# Tracer and chemical oxygen exchange of an oxide with doubly ionised vacancies

**Conventions.** Concentrations are numbers per volume. $N_\mathrm{O}$ is the density of oxygen sites, $c_\mathrm{O}$ the density of oxygen atoms on them, $V=[\mathrm{V_O}]$ the density of vacant oxygen sites and $n$ the density of conduction electrons. The gas is ideal oxygen of pressure $p$. Fluxes $J$ count oxygen atoms per area and time and are positive into the solid. The subscript e marks equilibrium with the gas, and $\ln$ is the natural logarithm.

**Premises for all problems.** Each vacancy carries the charge $+2$ relative to the filled site. Holes, dopants and other ionic defects are absent. Temperature and site density are fixed. Defects are dilute and ideal except where a problem says otherwise.

## Problem 1. Two balances

Express $n$ and the change $\mathrm dc_\mathrm{O}$ through the vacancy density.

**Solution.** Neutrality requires the electron charge to cancel the vacancy charge:

$$n=2V .$$

Every oxygen site is either filled or vacant, so

$$c_\mathrm{O}=N_\mathrm{O}-V,\qquad \mathrm dc_\mathrm{O}=-\mathrm dV .$$

One variable, $V$, therefore fixes the composition of the solid. A relative change of $c_\mathrm{O}$ is tied to a relative change of $V$ by

$$\frac{\mathrm d\ln V}{\mathrm d\ln c_\mathrm{O}}=-\frac{c_\mathrm{O}}{V}.$$

## Problem 2. Oxygen potential of the solid

Electrons obey Boltzmann statistics with the effective density of states $N_c$. The free energy per volume of the neutral solid is

$$g=g_0+\varepsilon V+k_BT\left[V\left(\ln\frac{V}{N_\mathrm{O}}-1\right)+n\left(\ln\frac{n}{N_c}-1\right)\right],$$

where $\varepsilon$ is the concentration-independent part of the free energy for one vacancy with its two electrons. Find the chemical potential $\mu_\mathrm{O}^{s}$ of oxygen atoms in the solid, and the dependence of $V$ on $p$ at equilibrium.

**Solution.** Adding one oxygen atom removes one vacancy and two electrons. Hence $\mu_\mathrm{O}^{s}=\mathrm dg/\mathrm dc_\mathrm{O}=-\mathrm dg/\mathrm dV$, taken along $n=2V$. The derivative of $V(\ln(V/N_\mathrm{O})-1)$ is $\ln(V/N_\mathrm{O})$. The electron term contributes $(\mathrm dn/\mathrm dV)\ln(n/N_c)=2\ln(2V/N_c)$. Thus

$$\mu_\mathrm{O}^{s}=-\varepsilon-k_BT\left[\ln\frac{V}{N_\mathrm{O}}+2\ln\frac{2V}{N_c}\right]
=\text{const}-3k_BT\ln V .$$

An oxygen atom in the gas has half the chemical potential of the molecule:

$$\mu_\mathrm{O}^{g}=\text{const}+\tfrac12k_BT\ln p .$$

Equality of the two potentials gives

$$V_e^{3}\,p^{1/2}=\text{const},\qquad V_e\propto p^{-1/6}.$$

At constant temperature, the vacancy densities at two pressures obey $V_e(p_1)/V_e(p_2)=(p_2/p_1)^{1/6}$.

## Problem 3. The thermodynamic factor

Define

$$\gamma=\frac{1}{k_BT}\frac{\mathrm d\mu_\mathrm{O}^{s}}{\mathrm d\ln c_\mathrm{O}}
=\frac12\,\frac{\mathrm d\ln p}{\mathrm d\ln c_\mathrm{O}},$$

where $p$ is the pressure in equilibrium with the solid.

(a) Find $\gamma$ for ideal dilute defects.

(b) Find it when vacancies and oxygen atoms mix ideally on the oxygen sites at any vacancy fraction, with the electrons treated as before.

(c) Return to dilute vacancies and find the leading correction from Fermi statistics in a parabolic conduction band.

**Solution.** (a) Problem 2 gives $\tfrac12\ln p=\text{const}-3\ln V$. With the relation of Problem 1,

$$\boxed{\;\gamma=-3\,\frac{\mathrm d\ln V}{\mathrm d\ln c_\mathrm{O}}=\frac{3c_\mathrm{O}}{V}\;}$$

The vacancy term contributes one of the three units, and the two electrons contribute the other two.

(b) The mixing free energy is now

$$k_BT\left[V\ln\frac{V}{N_\mathrm{O}}+(N_\mathrm{O}-V)\ln\frac{N_\mathrm{O}-V}{N_\mathrm{O}}\right].$$

Its derivative with respect to $V$ is $k_BT\ln[V/(N_\mathrm{O}-V)]=k_BT\ln(V/c_\mathrm{O})$. The equilibrium relation becomes

$$\tfrac12\ln p=\text{const}+\ln c_\mathrm{O}-3\ln V,$$

and therefore

$$\gamma=1+\frac{3c_\mathrm{O}}{V}.$$

The added 1 is the fraction $V/(3c_\mathrm{O})$ of the dilute result. It tends to zero with the vacancy fraction.

(c) Let $\eta$ be the electron chemical potential above the band edge divided by $k_BT$, and put $z=\mathrm e^{\eta}$ and $u=n/N_c$. For a parabolic band,

$$u=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,\mathrm dx}{1+\mathrm e^{x-\eta}}
=z-\frac{z^2}{2^{3/2}}+O(z^3).$$

Inversion gives $\eta=\ln u+u/2^{3/2}+O(u^2)$, so

$$\frac{\mathrm d\eta}{\mathrm d\ln n}=1+\frac{u}{2^{3/2}}+O(u^2).$$

Two electrons enter for each vacancy. The coefficient 3 is therefore replaced by

$$1+2\left(1+\frac{u}{2^{3/2}}\right)=3+\frac{u}{\sqrt2}$$

to first order in $u$. The ideal result is recovered for $u\to0$.

## Problem 4. Tracer exchange

The solid is in chemical equilibrium with the gas. At equal total pressure, part of the gas is replaced by a tracer isotope, whose fraction is $f_g$ in the gas and $f_s$ in the solid just below the surface. In equilibrium, $R_0$ oxygen atoms per area and time enter the lattice and as many leave.

Adsorbed atoms have the isotope fraction of the gas. Each atom that leaves is a random choice from the lattice oxygen below the surface, so correlations between entry and exit are neglected. Both isotopes have equal rates.

(a) Find the tracer coefficient $k^*$ defined by $J^*=k^*(c^*_e-c^*_s)$, where $c^*$ is the tracer concentration.

(b) Find the relaxation time of a film of thickness $L$ that exchanges through one face and is uniform in depth.

**Solution.** (a) Tracer enters at the rate $R_0f_g$ and leaves at the rate $R_0f_s$. Since the total oxygen concentration is unchanged, $c^*_e=f_gc_\mathrm{O}$ and $c^*_s=f_sc_\mathrm{O}$. Then

$$J^*=R_0(f_g-f_s)=\frac{R_0}{c_\mathrm{O}}(c^*_e-c^*_s),\qquad
k^*=\frac{R_0}{c_\mathrm{O}} .$$

(b) Tracer conservation reads $Lc_\mathrm{O}\,\mathrm df_s/\mathrm dt=R_0(f_g-f_s)$. For a film without tracer at $t=0$,

$$f_s=f_g\left(1-\mathrm e^{-t/\tau^*}\right),\qquad \tau^*=\frac{L}{k^*}.$$

## Problem 5. Chemical exchange

The gas now has a fixed pressure, and the solid has a vacancy density $V$ that differs from $V_e$. Adsorption and dissociation are fast and keep a dilute layer of adsorbed atoms in equilibrium with the gas. The slow step moves one adsorbed atom into one vacancy and consumes two electrons. No space charge exists at the surface, so $n=2V$ holds there. The mass-action rates are

$$R_+=\kappa_+\,p^{1/2}\,V\,n^2,\qquad R_-=\kappa_- ,$$

because the densities of filled lattice sites and free adsorption sites are constant to leading order.

(a) Find the net flux.

(b) Find $k_\mathrm{chem}$, defined near equilibrium by $J=k_\mathrm{chem}(c_{\mathrm{O},e}-c_{\mathrm{O},s})$, and relate it to $k^*$.

**Solution.** (a) With $n=2V$, the forward rate is $4\kappa_+p^{1/2}V^3$. At $V=V_e$ both rates equal $R_0=\kappa_-$. Hence

$$J=R_+-R_-=R_0\left[\left(\frac{V}{V_e}\right)^3-1\right].$$

Problem 2 gives the driving force $\mu_\mathrm{O}^{g}-\mu_\mathrm{O}^{s}=3k_BT\ln(V/V_e)$. The rates consequently obey

$$\frac{R_+}{R_-}=\exp\frac{\mu_\mathrm{O}^{g}-\mu_\mathrm{O}^{s}}{k_BT},$$

as detailed balance demands for a step that transfers one oxygen atom.

(b) To first order in $V-V_e$,

$$J=\frac{3R_0}{V_e}(V-V_e)=\frac{3R_0}{V_e}\left(c_{\mathrm{O},e}-c_{\mathrm{O},s}\right).$$

The last form uses the site balance of Problem 1. Therefore $k_\mathrm{chem}=3R_0/V_e$. Division by $k^*=R_0/c_\mathrm{O}$, taken at the same equilibrium state, yields

$$\boxed{\;k_\mathrm{chem}=\frac{3c_\mathrm{O}}{V_e}\,k^*=\gamma k^*\;}$$

The same exchange rate $R_0$ enters both coefficients. The tracer flux is referred to the whole oxygen content, whereas the chemical flux responds to the relative change of the vacancy density.

## Problem 6. The slow step must transfer one atom

Replace the slow step of Problem 5 by the dissociation of a molecule into two adsorbed atoms. Incorporation is now fast, so the adsorbed layer is in equilibrium with the solid and has its isotope fraction. At equilibrium, $r_0$ molecules per area and time dissociate and as many form. Find $k_\mathrm{chem}/k^*$.

**Solution.** Each dissociation supplies two atoms, so $R_0=2r_0$. The tracer balance is again $J^*=R_0(f_g-f_s)$, which gives $k^*=R_0/c_\mathrm{O}$.

The rate at which molecules form is proportional to the square of the adsorbed-atom density. That square is proportional to the pressure $p_s$ which would be in equilibrium with the solid. From Problem 2, $p_s/p=(V_e/V)^6$. The dissociation rate remains $r_0$ at fixed gas pressure and dilute coverage. Hence

$$J=2r_0\left[1-\left(\frac{V_e}{V}\right)^6\right]
\simeq\frac{12r_0}{V_e}(V-V_e)=\frac{6R_0}{V_e}(V-V_e),$$

where the approximation is the first-order expansion. The ratio is

$$\frac{k_\mathrm{chem}}{k^*}=\frac{6c_\mathrm{O}}{V_e}=2\gamma .$$

The thermodynamic factor is unchanged, but the driving force of this step is that of two atoms. The relation $k_\mathrm{chem}=\gamma k^*$ therefore needs the one-atom slow step of Problem 5 as a premise.

## Problem 7. A film after a finite pressure step

A film with the kinetics of Problem 5 exchanges through one face and is uniform over its thickness $L$. It is in equilibrium at $p_1$ when the pressure is raised to $p_2$ and then held. Let $V_e$ belong to $p_2$, and put $y=V/V_e$.

(a) Find the equation of motion and the relaxation time near equilibrium.

(b) Let $t_1$ be the time after which the deviation $y-1$ has fallen to $1/\mathrm e$ of its initial value. Give $t_1$ as an integral and bound it.

**Solution.** (a) Incorporated oxygen removes vacancies, so $L\,\mathrm dV/\mathrm dt=-J$. With $\tau=L/k_\mathrm{chem}=LV_e/(3R_0)$,

$$\frac{\mathrm dy}{\mathrm dt}=-\frac{y^3-1}{3\tau},\qquad y(0)=y_0=\left(\frac{p_2}{p_1}\right)^{1/6}.$$

Near $y=1$, the numerator is $3(y-1)$ to first order. The deviation then decays as $\mathrm e^{-t/\tau}$.

(b) Separation of variables gives

$$t_1=3\tau\int_{y_1}^{y_0}\frac{\mathrm dy}{y^3-1},\qquad y_1=1+\frac{y_0-1}{\mathrm e}.$$

Write $y^3-1=(y-1)(y^2+y+1)$. For $1<y<y_0$, the second factor lies between 3 and $y_0^2+y_0+1$. The integral of $1/(y-1)$ between the stated limits is 1. Consequently

$$\frac{3}{y_0^2+y_0+1}<\frac{t_1}{\tau}<1 .$$

The upper and lower bounds meet for $y_0\to1$, where the linear exchange law is recovered.

Separation of variables gives $t_1/\tau$ as a function of the pressure ratio $p_2/p_1$ alone, which is plotted with its two bounds for upward pressure steps. The integral starts close to the linear value 1 for small steps and falls steadily below it as the step grows, so a large step reaches $1/\mathrm e$ of its initial deviation in a smaller fraction of $\tau$.

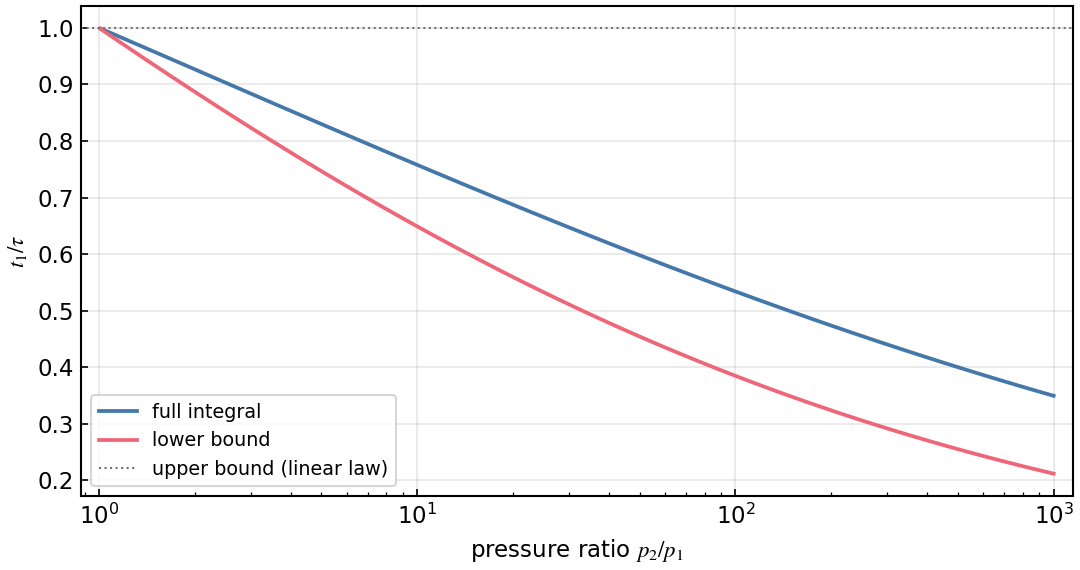

## Problem 8. Undoped SnO₂ at 1000 K

An undoped rutile SnO₂ film of thickness 100 nm is held at 1000 K. Its oxygen pressure is raised from 10000 Pa to 20000 Pa. The compiled room-temperature lattice constants are $a$ = 4.73735 Å and $c$ = 3.1864 Å (Hiroi 2015). The model uses this cell at the film temperature.

Three parameters are assumed: a vacancy density $V_e$ = 5 × 10¹⁷ cm$^{-3}$ at the final pressure, a tracer coefficient $k^*$ = 10⁻¹⁰ cm/s there, and an isotropic conduction-band mass of 0.3 free-electron masses. The premises of Problems 4, 5 and 7 apply.

Find (a) the oxygen density, (b) the thermodynamic factor and its two corrections, (c) the chemical exchange coefficient, (d) the relaxation times, and (e) the response to the pressure step.

**Solution.** (a) The tetragonal rutile cell contains two formula units and hence four oxygen sites:

$$N_\mathrm{O}=\frac{4}{a^2c}.$$

This gives $N_\mathrm{O}$ = 5.59 × 10²² cm$^{-3}$. The vacancy fraction at the final pressure is $V_e/N_\mathrm{O}$ = 8.94 × 10⁻⁶. The oxygen density is $c_\mathrm{O}=N_\mathrm{O}-V_e$ = 5.59 × 10²² cm$^{-3}$.

(b) The ideal dilute factor is

$\gamma=3c_\mathrm{O}/V_e$ = 3.36 × 10⁵.

Site exclusion adds 1 to this factor, a relative change of 2.98 × 10⁻⁶. For the electrons,

$$N_c=2\left(\frac{m_ck_BT}{2\pi\hbar^2}\right)^{3/2},$$

where $m_c$ is the assumed band mass. The result is $N_c$ = 2.51 × 10¹⁹ cm$^{-3}$, and $u=2V_e/N_c$ = 0.0398. By Problem 3(c), the first-order Fermi correction raises $\gamma$ by the fraction $u/(3\sqrt2)$, which is 0.939 %. The following parts use the ideal dilute factor.

The pressure law of Problem 2 and $\gamma=3(N_\mathrm{O}-V)/V$ give the equilibrium values at three pressures:

| $p$ (Pa) | $V$ (cm$^{-3}$) | $n$ (cm$^{-3}$) | $\gamma$ |
|---|---|---|---|
| 100 | 1.21 × 10¹⁸ | 2.42 × 10¹⁸ | 1.39 × 10⁵ |
| 10000 | 5.61 × 10¹⁷ | 1.12 × 10¹⁸ | 2.99 × 10⁵ |
| 20000 | 5 × 10¹⁷ | 1.00 × 10¹⁸ | 3.36 × 10⁵ |

The factor rises with pressure because the vacancy density falls.

(c) The equilibrium exchange rate is $R_0=k^*c_\mathrm{O}$ = 5.59 × 10¹² cm$^{-2}$ s$^{-1}$. The chemical coefficient follows from Problem 5:

$k_\mathrm{chem}=\gamma k^*$ = 3.36 × 10⁻⁵ cm/s.

(d) The tracer relaxation time is $\tau^*=L/k^*$ = 1.00 × 10⁵ s. Near equilibrium, the chemical relaxation time is $\tau=L/k_\mathrm{chem}$ = 0.298 s. Their ratio is $\gamma$: the vacancy and electron densities of the film settle faster than its isotope composition by this factor.

(e) The pressure step raises the oxygen potential of the gas by

$$\Delta\mu_\mathrm{O}=\tfrac12k_BT\ln\frac{p_2}{p_1},$$

which is 29.9 meV. The initial vacancy density exceeds the final one by the factor $y_0$ = 1.122. The integral of Problem 7 gives $t_1/\tau$ = 0.927, between the bounds 0.887 and 1. The deviation therefore falls to $1/\mathrm e$ of its initial value after $t_1$ = 0.276 s. During the complete relaxation, the electron density falls from 1.12 × 10¹⁸ cm$^{-3}$ to 1.00 × 10¹⁸ cm$^{-3}$.

For this SnO₂ model, the final relation at 20000 Pa is

$$k_\mathrm{chem}=\frac{3c_\mathrm{O}}{[\mathrm{V_O}]}\,k^*,$$

with the numerical ratio $k_\mathrm{chem}/k^*$ = 3.36 × 10⁵. The lattice constants fix $N_\mathrm{O}$, while the assumed vacancy density sets the size of the ratio.